A half-filled chain of independent, spinless electrons has alternating hops $v$ and $w$, with $v>w$ and $v+w=2t$. One site of each cell is raised in energy by $\Delta$, the other lowered by $\Delta$. Fixed positive charges sit at the centres of the strong bonds, so the polarisation $P$, defined modulo the electron charge $e$, has principal value zero at $\Delta=0$. It tends to $-e/4$ at large $\Delta$. The curves and points below are calculated for this model in the long-ring limit.

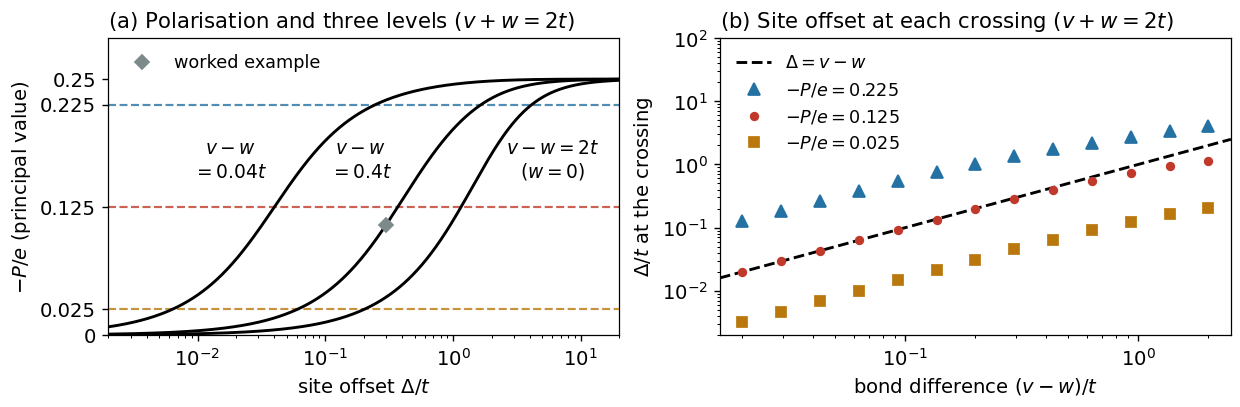

**Exercise**

Call the effect of the offset *large* if $|P|$ reaches at least 90% of $e/4$, and *negligible* if it stays at or below 10%.

1. Fix $\Delta=0.2t$. For which bond differences $v-w$ in panel (b) is the effect large, and where is it negligible?
2. Reduce the offset to $\Delta=0.02t$. Where is it negligible now?
3. By what factor must $\Delta$ exceed $v-w$ to make the effect large, at the left and right ends of the rows of points? Account for both factors.

**Solution**

**1.** The 90% and 10% levels are $0.225$ and $0.025$: blue triangles and orange squares. Follow the height $\Delta/t=0.2$ across panel (b). It meets the blue row near $v-w=0.03t$, so the effect is large from there down to the smallest difference drawn. It meets the orange row only at its last square, $v-w=2t$, where $w=0$ and the chain has broken into isolated pairs. An offset of one tenth of $v+w$ is therefore negligible only at this extreme.

**2.** At height $0.02$ the orange row is crossed near $v-w=0.13t$. The effect is negligible from there up to $2t$. The blue row lies wholly above this height, so the effect is nowhere large in the range drawn.

**3.** On the left, the blue triangle gives $0.13/0.02\approx6.5$; on the right, $4/2=2$.

For $w=0$ each pair is a two-level system:

$$\frac{|P|}{e}=\frac14\,\frac{\Delta}{\sqrt{\Delta^2+v^2}}.$$

Setting this to $0.225$ gives $\Delta/v=0.9/\sqrt{0.19}=2.06$.

When $\Delta$ and $v-w$ are both much smaller than $t$, the response comes from states near the zone boundary, where the hopping contribution to the energy falls to $v-w$. Then

$$\frac{|P|}{e}\simeq\frac1{2\pi}\arctan\frac{\Delta}{v-w},$$

and the 90% level needs $\Delta/(v-w)=\tan81^\circ=6.3$, in agreement with the reading.

The larger factor reflects a slower approach to saturation: the shortfall from $e/4$ falls as $1/\Delta$ in the arctangent, but as $1/\Delta^2$ for isolated pairs. Even so, the offset needed on the left is far smaller in absolute terms. With nearly equal bonds, $\Delta$ has to beat the small difference $v-w$, not the hopping $t$ itself.